# Switching voltage of a self-heated tunnel junction: solution key

## Question

A circular CoFeB/MgO tunnel junction of diameter $d=$ 40 nm has a resistance–area product of 1 Ω µm² in the parallel (P) state. Its tunnel magnetoresistance ratio is defined by $m=(R_{AP}-R_P)/R_P$, where AP is the antiparallel state, and is assumed to be 100 %. Find the voltage magnitudes at which spin-transfer torque drives the reversals P→AP and AP→P, with Joule heating included.

**Premises and conventions**

- $V$ is the magnitude of the voltage across the junction. The two reversals use opposite polarities.
- Each state has a resistance independent of voltage and temperature.
- The voltage rises slowly enough for the temperature to be steady at each value of $V$. The steady temperature rise is $\Delta T=R_{th}P$, where $P$ is the dissipated electrical power and the thermal resistance $R_{th}$ is assumed to be 5 × 10⁵ K/W.
- Reversal occurs when $V$ reaches the threshold $V_{th}=V_0(1-k\,\Delta T)$. Both reversals have the same threshold $V_0$ at ambient temperature, assumed to be 0.4 V, and the same fractional loss per kelvin $k$, assumed to be 0.002 K⁻¹.

The numerical answers belong to this model junction.

## Attempt (wrong)

**This attempt is wrong, and so is its answer for AP→P.**

(W1) The area is $A=\pi d^2/4$, so the resistance is $R_P=(RA)_P/A=$ 796 Ω.

(W2) In either initial state the junction dissipates
$$P=\frac{V^2}{R_P}.$$

(W3) At the threshold, $V=V_{th}$, so
$$V=V_0(1-bV^2),\qquad b=\frac{kR_{th}}{R_P}.$$

(W4) The positive root is
$$V_w=\frac{\sqrt{1+4bV_0^2}-1}{2bV_0},$$
which gives $V_w=$ 0.341 V for both reversals.

## The symptom

Test the claimed voltage on a junction that is in the AP state. The stated magnetoresistance ratio gives

$$R_{AP}=(1+m)R_P,$$

which is 1590 Ω. At $V_w$ the temperature rise is therefore

$$\Delta T=\frac{R_{th}V_w^2}{R_{AP}},$$

or 36.6 K, and the threshold at that temperature is $V_0(1-k\Delta T)=$ 0.371 V. This is larger than the applied 0.341 V. The condition $V=V_{th}$ is not met, and the junction stays in the AP state.

The current shows the same contradiction. The attempt assigns $V_w/R_P$ to both states, which amounts to $m=0$, whereas the question states a nonzero $m$.

## The faulty line

The fault is in (W2). Up to the moment of reversal, the heat is produced in the initial state, so the power must contain the resistance of that state:

$$P_i=\frac{V^2}{R_i},\qquad i=P\ \text{or}\ AP.$$

Line (W2) is correct for P→AP and wrong for AP→P. The algebra in (W3) and (W4) is sound once $b$ carries the resistance of the initial state.

## Corrected solution

**Step 1: the threshold condition.** Insert $\Delta T=R_{th}V^2/R_i$ into the threshold law and set $V=V_{th}$:

$$V=V_0(1-b_iV^2),\qquad b_i=\frac{kR_{th}}{R_i}.$$

The two coefficients are related by $b_{AP}=b_P/(1+m)$. Their values are $b_P=$ 1.26 V⁻² and $b_{AP}=$ 0.628 V⁻².

**Step 2: the root.** Rearrangement gives

$$f(V)=b_iV_0V^2+V-V_0=0.$$

For $V\ge 0$ the derivative $f'(V)=2b_iV_0V+1$ is positive. Since $f(0)=-V_0<0$ and $f(V_0)=b_iV_0^3>0$, there is one positive root, and it lies below $V_0$. Below the root the applied voltage is smaller than the threshold; reversal occurs when the rising voltage reaches the root. The quadratic formula gives

$$\boxed{V_{c,i}=\frac{\sqrt{1+4b_iV_0^2}-1}{2b_iV_0}}$$

**Step 3: the order of the two thresholds.** Multiply numerator and denominator by $\sqrt{1+4b_iV_0^2}+1$:

$$V_{c,i}=\frac{2V_0}{1+\sqrt{1+4b_iV_0^2}}.$$

This form tends to $V_0$ as $b_i\to0$ and falls as $b_i$ grows. For $m>0$ we have $b_{AP}<b_P$, hence $V_{c,AP}>V_{c,P}$. At equal voltage the AP state is heated less, so its threshold is lowered less.

**Step 4: values.** At the threshold the current is $V_{c,i}/R_i$ and the temperature rise is $R_{th}V_{c,i}^2/R_i$.

| Reversal | Resistance before reversal (Ω) | Switching voltage (V) | Current (mA) | Temperature rise (K) |
|---|---|---|---|---|
| P→AP | 796 | 0.341 | 0.429 | 73.2 |
| AP→P | 1590 | 0.366 | 0.230 | 42.1 |

**Step 5: check.** For AP→P, the temperature rise in the table gives $V_0(1-k\Delta T)=$ 0.366 V, which equals the switching voltage in the same row. The condition that failed in the attempt is now satisfied.

The rising line of the applied voltage meets the falling threshold of the P state first, at 0.341 V, where the threshold of the AP state is still higher; it meets the latter only at 0.366 V. The falling curves are $V_0(1-b_iV^2)$ for the two initial states, plotted against $V$ with $V_0=$ 0.4 V, $b_P=$ 1.26 V⁻² and $b_{AP}=$ 0.628 V⁻² held fixed.

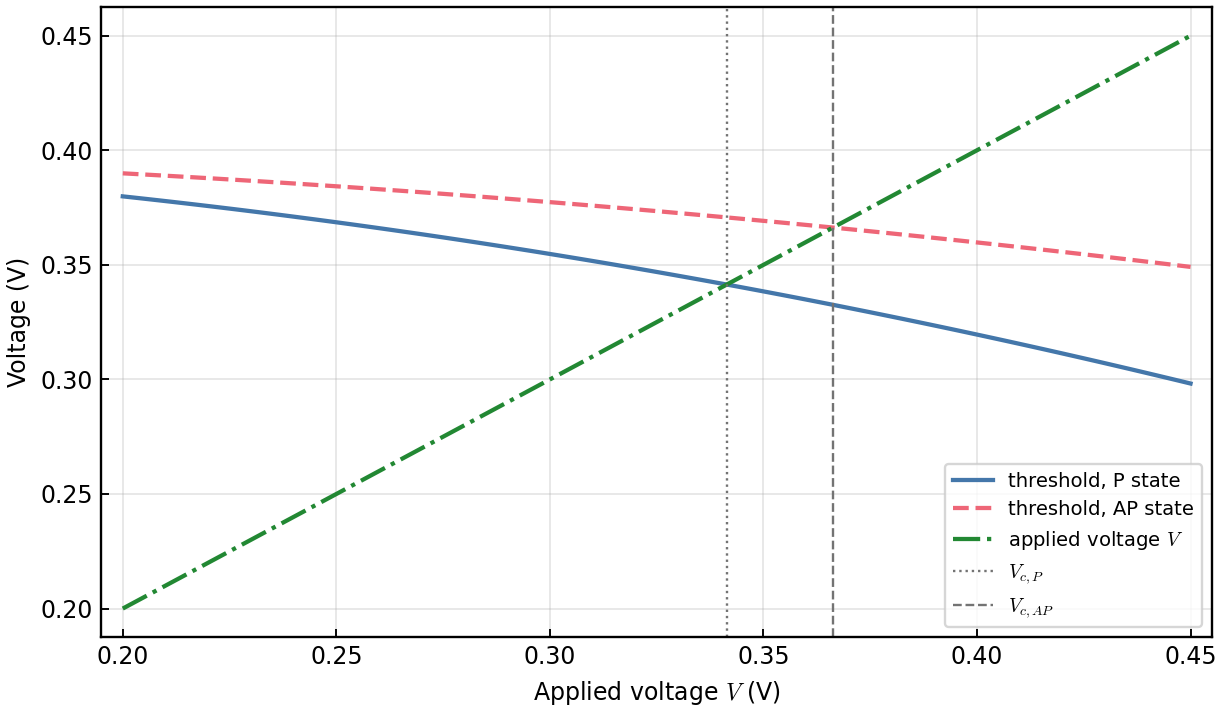

## Size of the error

For P→AP the attempt gives the correct voltage. For AP→P it is too low by

$$V_{c,AP}-V_w,$$

which is 24.9 mV, or 6.79 % of the correct value. The errors in the other two quantities for AP→P are larger:

- The attempt's current $V_w/R_P$ is 1.86 times the correct threshold current.
- The attempt's temperature rise is 73.2 K instead of 42.1 K, a factor of 1.74.

The dependence of the voltage error on the parameters follows from Step 3. With $u=kR_{th}V_0^2/R_P$, and since $V_w=V_{c,P}$,

$$\varepsilon=1-\frac{V_w}{V_{c,AP}}
=1-\frac{1+\sqrt{1+4u/(1+m)}}{1+\sqrt{1+4u}}.$$

To first order in $u$, the numerator of the fraction is $2+2u/(1+m)$ and the denominator is $2+2u$. Therefore

$$\varepsilon\simeq u\,\frac{m}{1+m}\qquad(u\to0).$$

The error vanishes if there is no heating, $u=0$, or if the two states have equal resistance, $m=0$. In this junction $u=$ 0.201 and $m=$ 1.0, and the full expression returns the 6.79 % found above.

**Final answer:** P→AP at 0.341 V and AP→P at 0.366 V, with opposite polarities. A drive that uses one magnitude for both polarities must reach at least the AP→P value.